\section*{Question}

\textbf{Where does the square-root law of bias-temperature instability come from if the hydrogen leaves as a proton?}

In the reaction--diffusion model of negative-bias temperature instability, Si--H bonds at the silicon/oxide interface break, and the released hydrogen either rebinds or moves off into the oxide. With the reaction close to balance, the product of the broken-bond density $N$ and the hydrogen density $c_0$ at the interface is a constant $K$. Diffusing hydrogen fills a layer of width about $\sqrt{Dt}$, so $N\sim c_0\sqrt{Dt}$ and $N\propto t^{1/4}$.

Now suppose that the released species is H$^+$ with mobility $\mu$, and that the oxide field $E$ pulls it away. If I replace the width by $\mu Et$, I get $N=\sqrt{K\mu Et}$. If I set the rate of bond breaking equal to the drift flux, I get $N=\sqrt{2K\mu Et}$. Which is right? Why may diffusion be dropped, and after what time? I would like to see the conditions spelled out, with numbers for a thick field oxide at $0.1\,\mathrm{MV/cm}$.

\section*{Answer}

The form with the factor 2 is the long-time law of the model, and drift takes over after a time of order $D/(\mu E)^2$. To show both, I first solve the transport problem with drift and diffusion together. That leaves one equation for $N(t)$, whose two limits are the $t^{1/4}$ and $t^{1/2}$ laws. Each simplification made on the way is then turned into an inequality.

\subsection*{1. Premises and conventions}

The oxide fills $0<x<L$, with the silicon at $x=0$ and the gate at $x=L$. The gate is negative, so the field points along $+x$; I take $E>0$, and positive charges drift away from the interface. The stress is switched on at $t=0$, after which the oxide voltage $EL$ and the temperature $T$ are constant. The elementary charge is $q$, and a dot means $d/dt$.

$N(t)$ is the number of broken bonds per unit area, $c(x,t)$ the number of protons per unit volume, and $c_0(t)=c(0,t)$. All densities are averages over the plane of the interface.

\begin{enumerate}
\item The interface has $N_0$ Si--H bonds per unit area, all intact at $t=0$. A bond that captures a hole breaks into a dangling bond and one proton, and a proton at the interface can repair a dangling bond. Both steps obey mass action with constant coefficients:
\begin{equation}
\dot N=k_f\,(N_0-N)-k_r\,N\,c_0 .
\label{eq:rate}
\end{equation}
Here $k_f$ is an inverse time and includes the hole density, while $k_r$ is a volume per time. Both are parameters of the model, independent of the transport coefficients.
\item The oxide holds no protons at $t=0$. Inside it they are dilute and are neither trapped nor neutralised. Their mobility $\mu$ and diffusion coefficient $D$ are constant and obey the Einstein relation $D=\mu k_BT/q$.
\item The field is uniform, so the drift velocity $v=\mu E$ is constant.
\item The gate removes every proton that reaches it, and the oxide is thick enough to be treated as the half-space $x>0$.
\end{enumerate}
Section 8 gives the conditions under which premises 3 and 4 are consistent with the solution.

By premises 2 and 3, the proton flux $J$ and the continuity equation are
\begin{equation}
J=vc-D\,\frac{\partial c}{\partial x},\qquad
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}.
\label{eq:transport}
\end{equation}
Every net bond breaking puts one proton into the oxide, which gives the boundary condition
\begin{equation}
J(0,t)=\dot N .
\label{eq:boundary}
\end{equation}
Integrating the continuity equation over the half-space and over time then gives $N=\int_0^\infty c\,dx$.

From $D$ and $v$ one can form a length and a time,
\begin{equation}
\ell=\frac{D}{v}=\frac{k_BT}{qE},\qquad
\tau=\frac{D}{v^2}=\frac{D}{(\mu E)^2}=\frac{k_BT}{q\mu E^2}.
\label{eq:scales}
\end{equation}
Over the distance $\ell$ the potential energy of a proton drops by $k_BT$. At $t=\tau$ the drift distance $vt$ and the diffusion length $\sqrt{Dt}$ are both equal to $\ell$.

\subsection*{2. The proton density at the interface}

The reaction depends on the protons through $c_0$, so we need $c_0$ for a given release history $\dot N(t)$. This part of the problem is linear. Write $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$ for the Laplace transform. Since the oxide starts empty, \eqref{eq:transport} becomes
\begin{equation}
D\,\frac{\partial^2\tilde c}{\partial x^2}-v\,\frac{\partial\tilde c}{\partial x}-s\,\tilde c=0 .
\end{equation}
Its solutions are $e^{\lambda x}$ with $D\lambda^2-v\lambda-s=0$, that is,
\begin{equation}
\lambda_\pm=\frac{v\pm\sqrt{v^2+4Ds}}{2D},\qquad
\lambda_++\lambda_-=\frac{v}{D}.
\label{eq:roots}
\end{equation}
For $s>0$ we have $\lambda_+>0>\lambda_-$, so the solution that stays bounded in the half-space is $\tilde c=\tilde c_0\,e^{\lambda_-x}$. Its flux at the interface is $(v-D\lambda_-)\tilde c_0=D\lambda_+\tilde c_0$. By \eqref{eq:boundary} and $N(0)=0$ this equals $s\tilde N$, hence
\begin{equation}
v\,\tilde c_0=\frac{2}{1+\sqrt{1+4s\tau}}\;s\tilde N .
\label{eq:transfer}
\end{equation}

To return to the time domain, put $p=s\tau$ and call the first factor on the right $\tilde g(p)$:
\begin{equation}
\tilde g(p)=\frac{1}{\tfrac12+\sqrt{p+\tfrac14}}=1-p+2p^2-\dots
\label{eq:gtilde}
\end{equation}
Let $u$ be the dimensionless time conjugate to $p$. The inverse transform of $1/(a+\sqrt p)$ is $1/\sqrt{\pi u}-a\,e^{a^2u}\,\mathrm{erfc}(a\sqrt u)$, and replacing $p$ by $p+\tfrac14$ multiplies it by $e^{-u/4}$. With $a=\tfrac12$,
\begin{equation}
g(u)=\frac{e^{-u/4}}{\sqrt{\pi u}}-\frac12\,\mathrm{erfc}\!\left(\frac{\sqrt u}{2}\right).
\label{eq:kernel}
\end{equation}
The convolution theorem turns \eqref{eq:transfer} into
\begin{equation}
v\,c_0(t)=\int_0^{t/\tau}g(u)\,\dot N(t-\tau u)\,du .
\label{eq:memory}
\end{equation}

Two properties of $g$ are needed. First, the inequality $0<\mathrm{erfc}\,z<e^{-z^2}/(z\sqrt\pi)$ for $z>0$ shows that $g$ is positive and smaller than $e^{-u/4}/\sqrt{\pi u}$. Second, the series in \eqref{eq:gtilde} gives its moments:
\begin{equation}
\int_0^\infty g\,du=1,\qquad
\int_0^\infty u\,g\,du=1,\qquad
\int_0^\infty u^2g\,du=4 .
\label{eq:moments}
\end{equation}
Thus $vc_0$ is a weighted average of the past release rate, with mean delay $\tau$ and a weight that dies off exponentially for longer delays.

This is the reason why diffusion can be dropped. If $t\gg\tau$ and $\dot N$ changes little during a time $\tau$, it can be taken out of the integral, and
\begin{equation}
\dot N=v\,c_0 ,
\label{eq:driftflux}
\end{equation}
whatever the value of $D$. Comparison with \eqref{eq:transport} and \eqref{eq:boundary} shows that the diffusive part of the interface flux is then small beside the drift part.

\subsection*{3. The reaction close to balance}

Dividing \eqref{eq:rate} by $k_r$ and rearranging gives
\begin{equation}
Nc_0=K\left(1-\frac{N}{N_0}-\frac{\dot N}{k_fN_0}\right),\qquad
K\equiv\frac{k_fN_0}{k_r}.
\label{eq:balancefull}
\end{equation}
I now add two premises: few of the bonds are broken, $N\ll N_0$, and the net rate is a small difference between the forward and reverse rates, $\dot N\ll k_fN_0$. Section 7 finds the times at which they hold. With them,
\begin{equation}
Nc_0=K .
\label{eq:balance}
\end{equation}

Introduce the scaled time and density
\begin{equation}
\theta=\frac{t}{\tau},\qquad n=\frac{N}{\sqrt{K\ell}},
\end{equation}
and let a prime denote $d/d\theta$. Inserting \eqref{eq:memory} into \eqref{eq:balance} and using $v\tau=\ell$ gives
\begin{equation}
n(\theta)\int_0^\theta g(u)\,n'(\theta-u)\,du=1 .
\label{eq:master}
\end{equation}
No parameter is left in this equation. Field, temperature, mobility and rate coefficients enter through the two scales $\tau$ and $\sqrt{K\ell}$, so a change of behaviour in its solution occurs at a fixed numerical multiple of $\tau$.

\subsection*{4. Long times: the square-root law}

For $t\gg\tau$, combine \eqref{eq:driftflux} with \eqref{eq:balance}:
\begin{equation}
\frac{dN}{dt}=\frac{vK}{N}=\frac{\mu E\,k_fN_0}{k_r\,N}.
\label{eq:ode}
\end{equation}
Multiplying by $2N$ gives $d(N^2)/dt=2Kv$, so $N^2$ is $2Kvt$ plus a constant. The constant carries the early history, and its share of $N^2$ vanishes as $t$ grows. The leading behaviour is
\begin{equation}
\boxed{\;N_{\mathrm{drift}}(t)=\sqrt{2Kvt}=\sqrt{\frac{2k_fN_0\,\mu E\,t}{k_r}}\;}
\label{eq:sqrtlaw}
\end{equation}
or $n=\sqrt{2\theta}$ in scaled form. The growth slows down because a larger $N$ holds the reaction in balance at a smaller $c_0$, which leaves fewer protons for the field to carry off.

The step to \eqref{eq:driftflux} required a slowly varying rate. On the solution \eqref{eq:sqrtlaw}, the fractional change of $\dot N$ during a time $\tau$ is $\tau|\ddot N|/\dot N=\tau/(2t)$, which is small for $t\gg\tau$, as required.

For a direct check, insert $n=\sqrt{2\theta}$ into the left side of \eqref{eq:master}, with the full kernel. The result is
\begin{equation}
R(\theta)=\int_0^\theta\frac{g(u)\,du}{\sqrt{1-u/\theta}},
\label{eq:residual}
\end{equation}
which would equal 1 for a solution. For large $\theta$, expand the inverse square root as $1+u/(2\theta)+3u^2/(8\theta^2)+\dots$; the region near $u=\theta$ is exponentially suppressed by $g$. The moments \eqref{eq:moments} give the asymptotic series
\begin{equation}
R(\theta)\simeq1+\frac{1}{2\theta}+\frac{3}{2\theta^2}+\dots
\end{equation}
Numerical integration of \eqref{eq:residual} gives:
\begin{center}
\begin{tabular}{c|ccccc}
$t/\tau$ & $10^{-2}$ & $10^{-1}$ & $1$ & $10$ & $10^{2}$\\
\hline
$R$ & $0.167$ & $0.467$ & $0.987$ & $1.072$ & $1.005$
\end{tabular}
\end{center}
The square-root law misses the balance condition by a large factor for $t\ll\tau$. Between $\tau$ and $10\tau$ the ratio $R$ passes through 1, and at long times it approaches 1 from above.

Inserting the square-root law into the balance condition thus shows when diffusion may be dropped, and the figure follows the resulting ratio $R$ of \eqref{eq:residual} as a function of $t/\tau$; the curve is the same for every field, temperature and mobility. Well before $\tau$ it lies far below the line $R=1$, because diffusion carries protons away from the interface and leaves a smaller $c_0$ than drift alone would. It crosses that line just after $\tau$, overshoots moderately, and settles onto it for $t\gg\tau$.

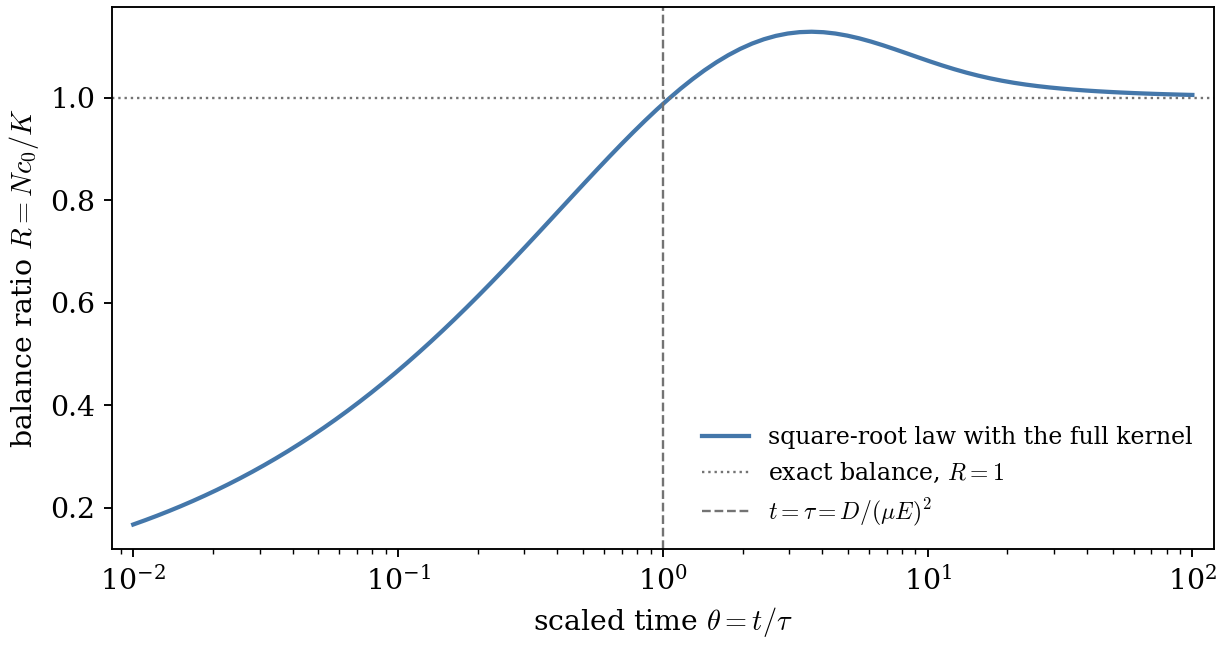

The same moments give the first correction to $N$. Expanding $n'(\theta-u)\simeq n'-u\,n''$ in \eqref{eq:master} yields $n(n'-n'')=1$. In the small term we may use the leading solution, for which $nn''=-1/(2\theta)$. Then $(n^2)'=2-1/\theta$, and
\begin{equation}
n^2\simeq2\theta-\ln\theta+C,\qquad
N\simeq N_{\mathrm{drift}}\left(1-\frac{\ln\theta-C}{4\theta}\right).
\label{eq:logcorr}
\end{equation}
The number $C$ depends on the solution at $\theta$ of order one and is not fixed by this expansion. Whatever its value, $N/N_{\mathrm{drift}}$ tends to 1.

\subsection*{5. Why the box estimate loses the factor 2}

With drift alone, \eqref{eq:transport} reads $\partial c/\partial t=-v\,\partial c/\partial x$, so the density is carried along unchanged: $c(x,t)=c_0(t-x/v)$. From \eqref{eq:balance} and \eqref{eq:sqrtlaw}, $c_0(t)=\sqrt{K/(2vt)}$, and therefore
\begin{equation}
c(x,t)=\sqrt{\frac{K}{2\,(vt-x)}}\qquad(0\le x<vt),
\label{eq:profile}
\end{equation}
with $c=0$ beyond $x=vt$. The density rises with depth, because the deeper protons left the interface earlier, when $c_0$ was larger. The divergence at the front is the image of $c_0\propto t^{-1/2}$ at $t\to0$ and is integrable:
\begin{equation}
\int_0^{vt}c\,dx=\sqrt{2Kvt}=2\,c_0(t)\,vt .
\end{equation}
The number of protons equals the number of broken bonds, as it must, and their mean density is twice the interface value. Your first estimate, $N=c_0vt$, gives the whole layer the present interface density. Replacing it by $N=2c_0vt$ and using $c_0=K/N$ reproduces \eqref{eq:sqrtlaw}.

\subsection*{6. Short times and the crossover}

For $\theta\ll1$, equation \eqref{eq:master} samples the kernel at small $u$, where
\begin{equation}
g(u)=\frac{1}{\sqrt{\pi u}}-\frac12+O(\sqrt u).
\label{eq:smallu}
\end{equation}
The first term is what remains of \eqref{eq:memory} for $v\to0$, so it describes pure diffusion; the second is the first effect of drift. For a power $\theta^m$ with $m>0$, Euler's beta integral gives
\begin{equation}
\int_0^\theta\frac{m\,(\theta-u)^{m-1}}{\sqrt{\pi u}}\,du
=\frac{\Gamma(m+1)}{\Gamma(m+\tfrac12)}\,\theta^{m-1/2}.
\label{eq:betaint}
\end{equation}
Try $n=A\theta^m$ with the first term of \eqref{eq:smallu}. The left side of \eqref{eq:master} is then proportional to $\theta^{2m-1/2}$. It has to be constant, which fixes $m=\tfrac14$, and it has to equal 1, which fixes
\begin{equation}
A^2=\gamma\equiv\frac{\Gamma(3/4)}{\Gamma(5/4)}=1.352.
\end{equation}
Since $\ell/\sqrt\tau=\sqrt D$, the drift velocity cancels when the units are restored:
\begin{equation}
N_{\mathrm{diff}}(t)=\sqrt{\gamma K}\,(Dt)^{1/4}.
\label{eq:quarter}
\end{equation}
At these times protons follow the same quarter-power law as a neutral species with the same $D$ and $K$.

To see drift set in, put $n=\sqrt\gamma\,\theta^{1/4}(1+b\sqrt\theta)$ and keep both terms of \eqref{eq:smallu}. Use \eqref{eq:betaint} with $m=\tfrac14$ and $m=\tfrac34$, together with $\Gamma(7/4)/\Gamma(5/4)=3\gamma/4$. The constant term of the kernel contributes $-n/2$, and the integral in \eqref{eq:master} becomes
\begin{equation}
\sqrt\gamma\,\theta^{-1/4}\left[\frac1\gamma+\left(\frac{3\gamma b}{4}-\frac12\right)\sqrt\theta+O(\theta)\right].
\end{equation}
After multiplication by $n$, the terms in $\sqrt\theta$ must cancel, so $b/\gamma+3\gamma b/4=\tfrac12$. Hence
\begin{equation}
N\simeq N_{\mathrm{diff}}\left(1+b\sqrt{t/\tau}\right),\qquad
b=\frac{2\gamma}{4+3\gamma^2}=0.285.
\end{equation}
The field speeds up the degradation by a fraction proportional to $\sqrt{t/\tau}=vt/\sqrt{Dt}$, the ratio of drift distance to diffusion length.

Define the crossover time $t_\times$ as the intersection of the two asymptotes \eqref{eq:sqrtlaw} and \eqref{eq:quarter}. From $2Kvt_\times=\gamma K\sqrt{Dt_\times}$,
\begin{equation}
\boxed{\;t_\times=\frac{\gamma^2}{4}\,\frac{D}{(\mu E)^2}=0.457\,\tau\;}
\label{eq:cross}
\end{equation}
The constant $K$ cancels, so the crossover does not depend on the reaction coefficients. At fixed $\mu$ and $T$ it scales as $E^{-2}$.

Dividing the two laws gives $N_{\mathrm{drift}}/N_{\mathrm{diff}}=(t/t_\times)^{1/4}$. For a lifetime defined by a critical density $N_*$ within the range of the square-root law,
\begin{equation}
t_*=\frac{N_*^2}{2K\mu E}.
\label{eq:life}
\end{equation}
Extrapolating the early law \eqref{eq:quarter} to the same density would give $N_*^4/(\gamma^2K^2D)=t_*^2/t_\times$, which overestimates this lifetime by the factor $t_*/t_\times$.

\subsection*{7. Finite reaction rates and a finite supply of bonds}

To test the two premises of section 3 in the drift regime, set $D=0$, so that \eqref{eq:driftflux} holds at all times, and keep the whole of \eqref{eq:rate}. Substituting $c_0=\dot N/v$ and solving for $\dot N$ gives
\begin{equation}
\dot N=\frac{k_f\,(N_0-N)}{1+N/N_r},\qquad N_r\equiv\frac{v}{k_r}.
\label{eq:fullode}
\end{equation}
Here $N/N_r=k_rNc_0/(vc_0)$ is the ratio of the rate of recapture to the rate of escape. Separating variables, with $N(0)=0$,
\begin{equation}
k_ft=\int_0^N\frac{1+y/N_r}{N_0-y}\,dy
=-\left(1+\frac{N_0}{N_r}\right)\ln\left(1-\frac{N}{N_0}\right)-\frac{N}{N_r}.
\label{eq:implicit}
\end{equation}
Multiply by $2N_0N_r$, note that $k_fN_0N_r=Kv$, and expand the logarithm:
\begin{equation}
2Kvt=2N_rN+\left(1+\frac{N_r}{N_0}\right)N^2\left(1+\frac{2N}{3N_0}+\dots\right).
\end{equation}
For $N\ll N_r$ and $N\ll N_0$ the first term dominates and $N=k_fN_0t$: the protons escape and the forward reaction limits the growth. For $N_r\ll N\ll N_0$ the term $N^2$ dominates, and to first order in the two small ratios
\begin{equation}
N\simeq N_{\mathrm{drift}}\left(1-\frac{N_r}{N_{\mathrm{drift}}}-\frac{N_{\mathrm{drift}}}{3N_0}\right).
\label{eq:reactcorr}
\end{equation}
By \eqref{eq:ode}, $\dot N/(k_fN_0)=N_r/N$, so the premise of near balance is the condition $N\gg N_r$. In terms of time it reads $t\gg t_r$, with
\begin{equation}
t_r=\frac{N_r^2}{2Kv}=\frac{v}{2k_rk_fN_0}.
\end{equation}

In the diffusion regime, \eqref{eq:quarter} gives instead $\dot N/(k_fN_0)=\tfrac14(t_q/t)^{3/4}$. Here $t_q$ is the time at which $k_fN_0t$ meets $N_{\mathrm{diff}}$:
\begin{equation}
t_q=\left(\frac{2\gamma\,t_r}{\tau}\right)^{2/3}\tau .
\end{equation}
The quarter-power law needs $t_q\ll t\ll\tau$, and such times exist if $t_r\ll\tau$. If in addition the density at the crossover, of order $\sqrt{K\ell}$, is small beside $N_0$ and beside the space-charge scale $N_E$ of section 8, the exponent runs through $1$, $\tfrac14$ and $\tfrac12$ in turn.

If instead $t_r\gg\tau$, the quarter-power stage is absent. Indeed $\dot N\le k_fN_0$ by \eqref{eq:rate}, so $N\le k_fN_0t$, and \eqref{eq:memory} gives $c_0\le k_fN_0/v$. The reverse rate is therefore at most the fraction $t/(2t_r)$ of $k_fN_0$. As long as $N\ll N_0$, the growth stays linear beyond $\tau$, and \eqref{eq:implicit} takes it directly to the square root near $t_r$.

\subsection*{8. The gate and the space charge}

\textbf{Finite thickness.} With an absorbing gate, $c(L,t)=0$, the transformed density is proportional to $e^{\lambda_-x}-e^{\lambda_-L}e^{\lambda_+(x-L)}$. Its flux and its value at $x=0$ are in the ratio
\begin{equation}
\frac{s\tilde N}{\tilde c_0}=D\lambda_+\left[1+\left(1-\frac{\lambda_-}{\lambda_+}\right)\frac{\eta}{1-\eta}\right],\qquad
\eta=e^{-(\lambda_+-\lambda_-)L}.
\end{equation}
The prefactor $D\lambda_+$ is the half-space result. For real $s\ge0$, \eqref{eq:roots} gives $|\lambda_-|<\lambda_+$ and $\lambda_+-\lambda_-\ge1/\ell$. The bracket thus differs from 1 by less than $2\eta/(1-\eta)$, with $\eta\le e^{-L/\ell}$. ``Thick'' in premise 4 therefore means $L\gg\ell$. The bound includes $s\to0$, so the law for $N$ continues past the transit time $L/v$, when protons start to leave through the gate.

\textbf{Space charge.} Let $\varepsilon$ be the permittivity of the oxide, and take the protons to be the sole charge in its interior. By Gauss's law the local field increases from $x=0$ to $x=L$ by $(q/\varepsilon)\int_0^Lc\,dx$, which is at most $qN/\varepsilon$. Its mean is $E$, because the oxide voltage is fixed. A function differs from its mean by no more than its total range, so
\begin{equation}
\frac{|E_{\mathrm{local}}-E|}{E}\le\frac{N}{N_E},\qquad N_E\equiv\frac{\varepsilon E}{q}.
\label{eq:space}
\end{equation}
The condition $N\ll N_E$ is sufficient for premise 3.

Collecting the conditions, the square-root law \eqref{eq:sqrtlaw} has been established for
\begin{equation}
L\gg\ell,\qquad
\max(\tau,\,t_r)\ll t\ll\frac{\min(N_0,\,N_E)^2}{2K\mu E}.
\label{eq:window}
\end{equation}
For this window to be open one needs, in particular, $N_r\ll N_E$. The field cancels from that inequality, which becomes a demand on the reverse coefficient: $k_r\gg q\mu/\varepsilon$.

\subsection*{9. Numbers for a thick field oxide}

Take a model field oxide of thickness $L=500\,\mathrm{nm}$ at $T=400\,\mathrm{K}$ and $E=0.1\,\mathrm{MV/cm}$, which means an oxide voltage of $5.0\,\mathrm{V}$. The following parameters are assumed, so the results belong to this model and not to a particular oxide:
\begin{itemize}
\item proton mobility $\mu=10^{-12}\,\mathrm{cm^2/(V\,s)}$;
\item relative permittivity $\varepsilon/\varepsilon_0=4$;
\item bond density $N_0=10^{12}\,\mathrm{cm^{-2}}$;
\item rate coefficients $k_f=0.01\,\mathrm{s^{-1}}$ and $k_r=10^{-14}\,\mathrm{cm^3/s}$.
\end{itemize}

The drift velocity is $v=1\,\mathrm{nm/s}$, and the Einstein relation gives $D=3.45 \times 10^{-14}\,\mathrm{cm^2/s}$. From \eqref{eq:scales} and \eqref{eq:cross},
\begin{equation}
\ell=3.45\,\mathrm{nm},\qquad
\tau=3.45\,\mathrm{s},\qquad
t_\times=1.58\,\mathrm{s}.
\end{equation}
The oxide is thick, with $L/\ell=145$.

The reaction has $K=1.00 \times 10^{24}\,\mathrm{cm^{-5}}$ and $N_r=1.00 \times 10^{7}\,\mathrm{cm^{-2}}$. This gives $t_r=5.00 \times 10^{-4}\,\mathrm{s}$ and $t_q=0.0185\,\mathrm{s}$, both far below $\tau$. The space-charge scale is $N_E=2.21 \times 10^{11}\,\mathrm{cm^{-2}}$. It is smaller than $N_0$ and sets the upper limit in \eqref{eq:window} at $2.44 \times 10^{5}\,\mathrm{s}$.

Since $\sqrt{K\ell}=5.87 \times 10^{8}\,\mathrm{cm^{-2}}$ is small beside both $N_0$ and $N_E$, a quarter-power stage precedes the square root. After a stress time $t=200\,\mathrm{s}$, or $58.0\,\tau$, the square-root law gives
\begin{equation}
N=\sqrt{2K\mu Et}=6.32 \times 10^{9}\,\mathrm{cm^{-2}}.
\end{equation}
The quantities that the derivation requires to be small are each below one twentieth:
\begin{center}
\begin{tabular}{llr}
Effect & Measure & Value\\
\hline
Diffusion, balance condition & $R-1$ & $0.91\,\%$\\
Diffusion, logarithm in \eqref{eq:logcorr} & $\ln\theta/(4\theta)$ & $1.7\,\%$\\
Finite reaction rate & $N_r/N$ & $0.16\,\%$\\
Depletion of bonds & $N/N_0$ & $0.63\,\%$\\
Field distortion, bound \eqref{eq:space} & $N/N_E$ & $2.9\,\%$
\end{tabular}
\end{center}
Solving \eqref{eq:implicit} numerically at this time gives a density $0.37\,\%$ below the square-root law; the first-order formula \eqref{eq:reactcorr} gives $0.37\,\%$.

The diffusion law \eqref{eq:quarter}, continued to the same time, would give $1.88 \times 10^{9}\,\mathrm{cm^{-2}}$, lower by the factor $(t/t_\times)^{1/4}=3.36$. It would need $2.54 \times 10^{4}\,\mathrm{s}$ to reach the density that proton drift produces in $200\,\mathrm{s}$.